# Inversion-layer formation time from deep depletion

**Result.** A p-type MOS capacitor is stepped into deep depletion and then held at constant gate voltage. Bulk generation supplies electrons at the rate $n_i(W-W_f)/\tau_g$ per unit area, where $W$ is the depletion width and $W_f$ its equilibrium value. The final approach to equilibrium is exponential, with the time constant

$$\tau=\tau_g\,\frac{N_A}{n_i}\,K,\qquad K=1+\frac{C_{ox}W_f}{\varepsilon_s}. \tag{1}$$

The whole transient, including its non-exponential start, follows from $u=C_f/C-1$, where $C$ is the high-frequency capacitance and $C_f$ its final value:

$$u+\ln u=u_0+\ln u_0-\frac{t}{\tau}. \tag{2}$$

For a model 6H-SiC capacitor at 600 K, with the assumed parameters listed in Problem 7, $\tau$ is 1560 s. The same model at 300 K gives 1.93 × 10¹⁶ s.

**Conventions and premises.**

- $q>0$ is the elementary charge. $C_{ox}$, $C$ and all charges are per unit area.
- $Q_n\ge 0$ is the magnitude of the electron charge in the inversion layer, which is treated as a sheet at the interface.
- $V=V_G-V_{FB}$ is the gate voltage measured from flat band. It is constant for $t>0$, and interface and oxide charges do not change.
- The acceptor density $N_A$ is uniform and fully ionised. The depletion approximation holds, with permittivity $\varepsilon_s$.
- In equilibrium under inversion the band bending is $2\phi_F$, with $\phi_F=(kT/q)\ln(N_A/n_i)$.
- Net generation takes place in a strip of width $W-W_f$. Every electron generated there joins the inversion layer, and no other source or leak acts on that layer.

## Problem 1. The generation rate of a depleted volume

Traps at one energy $E_t$ have the lifetimes $\tau_n$ and $\tau_p$. Find the net generation rate per volume where the carriers have been swept out, and the trap energy at which it is largest.

**Solution.** The rate is

$$G=\frac{n_i}{\tau_g},\qquad \tau_g=\tau_p e^{x}+\tau_n e^{-x},\qquad x=\frac{E_t-E_i}{kT}, \tag{3}$$

where $E_i$ is the intrinsic level. It is largest at $x=\tfrac12\ln(\tau_n/\tau_p)$, where $\tau_g=2\sqrt{\tau_n\tau_p}$.

*Proof.* The Shockley–Read–Hall law for nondegenerate carriers in a steady trap occupation gives the net generation rate

$$G=\frac{n_i^2-np}{\tau_p(n+n_1)+\tau_n(p+p_1)},\qquad n_1=n_ie^{x},\quad p_1=n_ie^{-x}.$$

In the swept-out volume $n$ and $p$ tend to zero. The numerator becomes $n_i^2$ and the denominator becomes $n_i(\tau_pe^x+\tau_ne^{-x})$. Their quotient is (3).

The two terms of $\tau_g$ have the product $\tau_n\tau_p$, which does not depend on $x$. By the inequality of arithmetic and geometric means their sum is at least $2\sqrt{\tau_n\tau_p}$. Equality requires $\tau_pe^x=\tau_ne^{-x}$, which fixes the stated $x$. $\square$

For equal lifetimes the most effective trap lies at the intrinsic level, and then $\tau_g=\tau_n+\tau_p$. With the strip premise, the electron supply per area is $G(W-W_f)=n_i(W-W_f)/\tau_g$.

## Problem 2. Charge balance at fixed gate voltage

Express $Q_n$ through the depletion width. Find the width $W_0$ just after the step, when no electrons have arrived, and the condition for an inversion layer to form.

**Solution.** The inversion charge is

$$Q_n(W)=C_{ox}\left(V-\frac{qN_AW^2}{2\varepsilon_s}\right)-qN_AW. \tag{4}$$

The initial width is

$$W_0=\frac{\varepsilon_s}{C_{ox}}\left[\sqrt{1+\frac{2C_{ox}^2V}{qN_A\varepsilon_s}}-1\right]. \tag{5}$$

An inversion layer forms if $V>V_T$, with

$$V_T=2\phi_F+\frac{qN_AW_f}{C_{ox}},\qquad W_f=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}}. \tag{6}$$

*Proof.* Let $z$ be the depth below the interface. The field vanishes at $z=W$, so Gauss's law gives the field $qN_A(W-z)/\varepsilon_s$ inside the depletion region. Its integral from $0$ to $W$ is the band bending

$$\psi_s=\frac{qN_AW^2}{2\varepsilon_s}.$$

The gate charge measured from flat band balances the electrons and the ionised acceptors. The oxide voltage is therefore $(Q_n+qN_AW)/C_{ox}$, and

$$V=\frac{Q_n+qN_AW}{C_{ox}}+\frac{qN_AW^2}{2\varepsilon_s}.$$

Solving for $Q_n$ gives (4). Setting $Q_n=0$ leaves a quadratic equation in $W$, whose positive root is (5).

Setting $\psi_s=2\phi_F$ gives $W_f$. Insertion of $W_f$ into (4) gives the final charge $Q_f=C_{ox}(V-V_T)$, which is positive for $V>V_T$. $\square$

The function $Q_n(W)$ decreases with $W$, vanishes at $W_0$ and is positive at $W_f$. Hence $W_0>W_f$: the depletion region starts too wide and must shrink.

## Problem 3. The rate equation and its final time constant

Combine the supply of electrons with the charge balance. Derive the equation of motion of $W$ and the time constant of its final decay.

**Solution.** The width obeys

$$\frac{dW}{dt}=-\frac{n_i}{\tau_gN_A}\,\frac{W-W_f}{1+C_{ox}W/\varepsilon_s}, \tag{7}$$

and small deviations from $W_f$ decay as $e^{-t/\tau}$ with $\tau$ from (1).

*Proof.* Differentiating (4) at constant $V$ gives

$$\frac{dQ_n}{dt}=-qN_A\left(1+\frac{C_{ox}W}{\varepsilon_s}\right)\frac{dW}{dt}.$$

The supply from Problem 1 gives

$$\frac{dQ_n}{dt}=\frac{qn_i(W-W_f)}{\tau_g}.$$

Equating the two expressions yields (7).

Now put $W=W_f+\delta$ and keep the first order in $\delta$. The numerator of (7) is already of first order, so the denominator is taken at $W_f$, where it equals $K$. This leaves

$$\frac{d\delta}{dt}=-\frac{n_i}{\tau_gN_AK}\,\delta=-\frac{\delta}{\tau}. \qquad\square$$

The two factors that multiply $\tau_g$ can be read from a count of electrons. To shrink the depletion region by $\delta$, the layer must receive $N_AK\delta$ electrons per area. Of these, $N_A\delta$ replace the acceptor charge that is lost. The other $N_A\delta\,C_{ox}W_f/\varepsilon_s$ balance added gate charge, because the voltage released by the semiconductor appears across the oxide. The supply is $n_i\delta/\tau_g$ per area and time. The quotient of demand and supply is $\tau$.

## Problem 4. The complete transient in terms of capacitance

The capacitance is measured with a small signal so fast that $Q_n$ does not follow it. Solve (7) for all $t>0$ in terms of this capacitance, and show how two readings yield $\tau$.

**Solution.** With $u=C_f/C-1$ the rate equation becomes

$$\frac{du}{dt}=-\frac{1}{\tau}\,\frac{u}{1+u}. \tag{8}$$

Its solution is (2), or explicitly

$$u(t)=\mathcal W\!\left(u_0e^{u_0-t/\tau}\right), \tag{9}$$

where $\mathcal W$ is the principal branch of the Lambert function, defined by $\mathcal W(y)e^{\mathcal W(y)}=y$. Readings $u_1$ at $t_1$ and $u_2$ at $t_2>t_1$ give

$$\tau=\frac{t_2-t_1}{u_1-u_2+\ln(u_1/u_2)}. \tag{10}$$

*Proof.* At fixed $Q_n$ a small change $dW$ adds the gate charge $qN_A\,dW$. By the voltage balance of Problem 2 it changes the voltage by $qN_A\,dW\,(1/C_{ox}+W/\varepsilon_s)$. The capacitance therefore satisfies

$$\frac{C_{ox}}{C}=1+\frac{C_{ox}W}{\varepsilon_s},\qquad \frac{C_{ox}}{C_f}=K.$$

Division of the first relation by the second gives

$$1+u=\frac{1+C_{ox}W/\varepsilon_s}{K},\qquad u=\frac{C_{ox}}{\varepsilon_sK}\,(W-W_f). \tag{11}$$

Thus $u$ is proportional to the excess width, and the denominator of (7) equals $K(1+u)$. Multiplying (7) by $C_{ox}/(\varepsilon_sK)$ gives

$$\frac{du}{dt}=-\frac{n_i}{\tau_gN_AK}\,\frac{u}{1+u},$$

which is (8).

Separation of variables gives $(1+1/u)\,du=-dt/\tau$. Integration from $u_0$ to $u$ gives (2). Exponentiation turns (2) into $ue^u=u_0e^{u_0}e^{-t/\tau}$, which is the defining equation of (9). Subtracting (2) at the two reading times gives (10). $\square$

Three consequences follow.

- A plot of $u+\ln u$ against $t$ is a straight line of slope $-1/\tau$ over the entire transient, not just near its end.
- By (8) the momentary decay time of $u$ is $\tau(1+u)$. The decay starts slower than $e^{-t/\tau}$ and becomes exponential when $u\ll1$.
- Since $\mathcal W(y)/y\to1$ for $y\to0$, the late decay is $u\simeq u_0e^{u_0}e^{-t/\tau}$. The slow start leaves its mark as the factor $e^{u_0}$.

The final capacitance also supplies the geometric factor, because $K=C_{ox}/C_f$. The generation lifetime then follows from the measured $\tau$ as $\tau_g=\tau\,(n_i/N_A)(C_f/C_{ox})$.

## Problem 5. Time to form a given part of the inversion layer

Let $f$ be the missing fraction of the final charge, $f=(Q_f-Q_n)/Q_f$, with $0<f<1$. Find the time $t_f$ at which it is reached, starting from $Q_n=0$.

**Solution.** The time is

$$t_f=\tau\left[u_0-u_f+\ln\frac{u_0}{u_f}\right],\qquad u_f=\sqrt{1+f\,(u_0^2+2u_0)}-1. \tag{12}$$

It exceeds $\tau\ln(1/f)$, and for $f\to0$

$$\frac{t_f}{\tau}-\ln\frac1f\;\to\;u_0-\ln\left(1+\frac{u_0}{2}\right). \tag{13}$$

*Proof.* From (4) the missing charge is

$$Q_f-Q_n=qN_A\left[(W-W_f)+\frac{C_{ox}}{2\varepsilon_s}(W^2-W_f^2)\right].$$

Write $W^2-W_f^2=2W_f(W-W_f)+(W-W_f)^2$ and insert $W-W_f=\varepsilon_sKu/C_{ox}$ from (11). The terms linear in $W-W_f$ combine to $K(W-W_f)$, so that

$$Q_f-Q_n=\frac{qN_A\varepsilon_sK^2}{C_{ox}}\left(u+\frac{u^2}{2}\right). \tag{14}$$

At $t=0$ the missing charge is $Q_f$ itself. Division gives

$$f=\frac{u_f^2+2u_f}{u_0^2+2u_0}.$$

The positive root of this quadratic equation is the $u_f$ of (12), and (2) then gives $t_f$.

For the comparison with $\ln(1/f)$, factor the fraction as $f=u_f(2+u_f)/[u_0(2+u_0)]$. Then

$$\frac{t_f}{\tau}-\ln\frac1f=\left[u_0-\ln(2+u_0)\right]-\left[u_f-\ln(2+u_f)\right].$$

The function $u-\ln(2+u)$ has the derivative $1-1/(2+u)>0$ for $u\ge0$. Since $u_f<u_0$, the difference is positive. Letting $u_f\to0$ gives (13). $\square$

## Problem 6. The effect of temperature

The gap $E_g$, the density-of-states masses $m_c$ and $m_v$ and the generation lifetime do not depend on temperature. Compare the time constants at two temperatures $T_1<T_2$.

**Solution.** The ratio is

$$\frac{\tau(T_1)}{\tau(T_2)}=\left(\frac{T_2}{T_1}\right)^{3/2}\exp\left[\frac{E_g}{2k}\left(\frac1{T_1}-\frac1{T_2}\right)\right]\frac{K(T_1)}{K(T_2)}. \tag{15}$$

If $N_A$ is smaller than $N_{\rm eff}=\sqrt{N_cN_v}$ throughout the interval, where $N_c$ and $N_v$ are the effective densities of states of the bands, all three factors exceed 1.

*Proof.* For parabolic bands and nondegenerate carriers

$$n_i=N_{\rm eff}\,e^{-E_g/2kT},\qquad N_{\rm eff}=2\left(\frac{\sqrt{m_cm_v}\,kT}{2\pi\hbar^2}\right)^{3/2}. \tag{16}$$

The masses include the number of equivalent band edges. Insertion into (1) gives (15).

The first two factors exceed 1 because $T_1<T_2$. For the third, (16) turns the Fermi potential into

$$\phi_F=\frac{E_g}{2q}-\frac{kT}{q}\ln\frac{N_{\rm eff}}{N_A}.$$

Since $N_{\rm eff}\propto T^{3/2}$, its derivative is

$$\frac{d\phi_F}{dT}=-\frac kq\left[\ln\frac{N_{\rm eff}}{N_A}+\frac32\right]<0.$$

Heating lowers $\phi_F$, and by (6) and (1) it also lowers $W_f$ and $K$. $\square$

## Problem 7. A model 6H-SiC capacitor at 600 K

A p-type capacitor with $N_A$ = 10¹⁶ cm⁻³ and an oxide of 50 nm is stepped from flat band to $V$ = 20 V. The following material parameters are assumed:

- a gap of 3.0 eV and relative permittivities of 10 for the semiconductor and 3.9 for the oxide;
- density-of-states masses of 2 and 1 electron masses for the conduction and valence bands;
- lifetimes $\tau_n$ = 5 × 10⁻⁷ s and $\tau_p$ = 5 × 10⁻⁷ s, with the trap at the intrinsic level.

Find $\tau$ and the times at which the inversion layer reaches three stages of completion. Compare $\tau$ with its value at 300 K.

**Solution.** The time constant at 600 K is 1560 s. The inversion layer is complete to 99 percent after 8630 s, or 2.40 hours. At 300 K the time constant is larger by the factor 1.24 × 10¹³. These values belong to the model with its assumed parameters.

*Calculation.* By Problem 1 the generation lifetime is $\tau_g=\tau_n+\tau_p$ = 1.00 × 10⁻⁶ s. The oxide capacitance is its permittivity divided by its thickness, 69.1 nF/cm². Equations (16), (6) and (1) give the following values.

| Quantity | 600 K | 300 K |
|---|---|---|
| $n_i$ (cm⁻³) | 3.00 × 10⁷ | 2.67 × 10⁻⁶ |
| $\phi_F$ (V) | 1.01 | 1.28 |
| $W_f$ (nm) | 474 | 533 |
| $V_T$ (V) | 3.13 | 3.80 |
| $K$ | 4.69 | 5.16 |
| $\tau$ (s) | 1560 | 1.93 × 10¹⁶ |

The applied $V$ exceeds $V_T$ at both temperatures, so an inversion layer forms in both cases. The ratio $N_A/n_i$ at 600 K is 3.33 × 10⁸. It turns the generation lifetime into a time constant of 1560 s, with $K$ as the remaining factor.

At 600 K the width just after the step is $W_0$ = 1360 nm by (5). Equation (11) then gives $u_0$ = 1.48, so the capacitance rises by the factor $1+u_0$ = 2.48 during the transient. Equation (12) gives the stages of completion.

| Completed part of $Q_f$ (percent) | $u_f$ | $t_f/\tau$ | $t_f$ (s) |
|---|---|---|---|
| 50 | 0.891 | 1.10 | 1710 |
| 90 | 0.231 | 3.11 | 4860 |
| 99 | 0.0254 | 5.52 | 8630 |

For the last row a purely exponential decay of the missing charge would give $t_f/\tau=\ln(1/f)$ = 4.61. The larger value in the table contains the slow start derived in Problem 5.

Time, in units of $\tau$, is the variable against which the missing fraction $f$ of the inversion charge is plotted, for the model capacitor at 600 K and $V$ = 20 V. The full transient lies above the pure exponential for all $t>0$ and reaches the marked level $f$ = 0.01 later. Near the end the two curves run parallel on the logarithmic scale, so the delay from the slow start remains while the decay rate is the same.

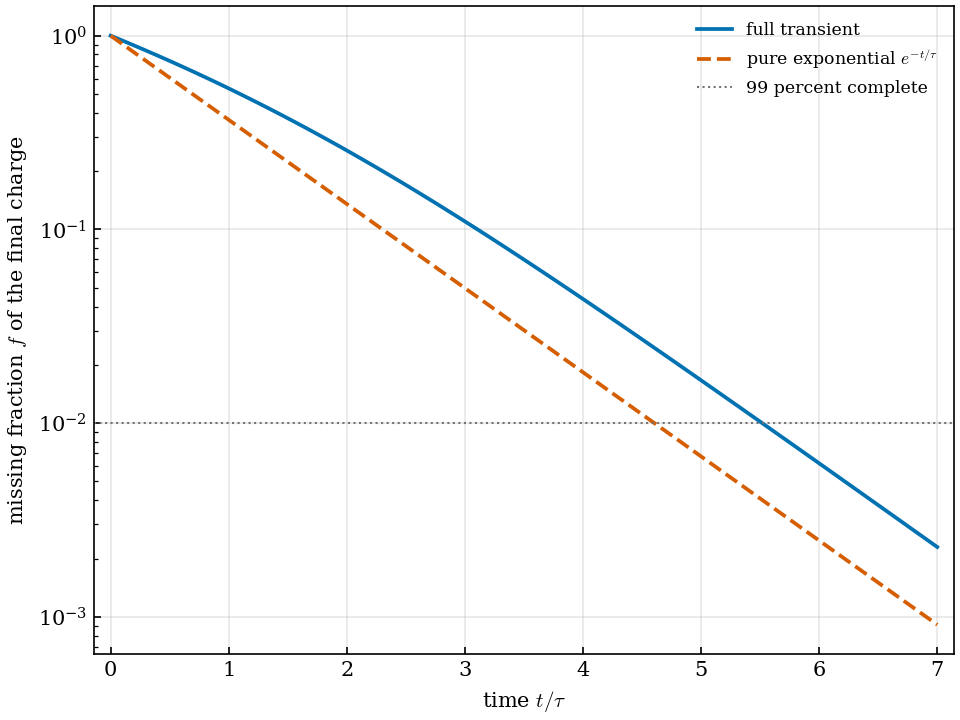

The comparison of temperatures follows (15). The ratio of the intrinsic densities contributes the factor 1.12 × 10¹³, and the ratio of the values of $K$ contributes 1.10. The long formation time at 300 K thus comes from the small intrinsic density, which throttles the supply of electrons.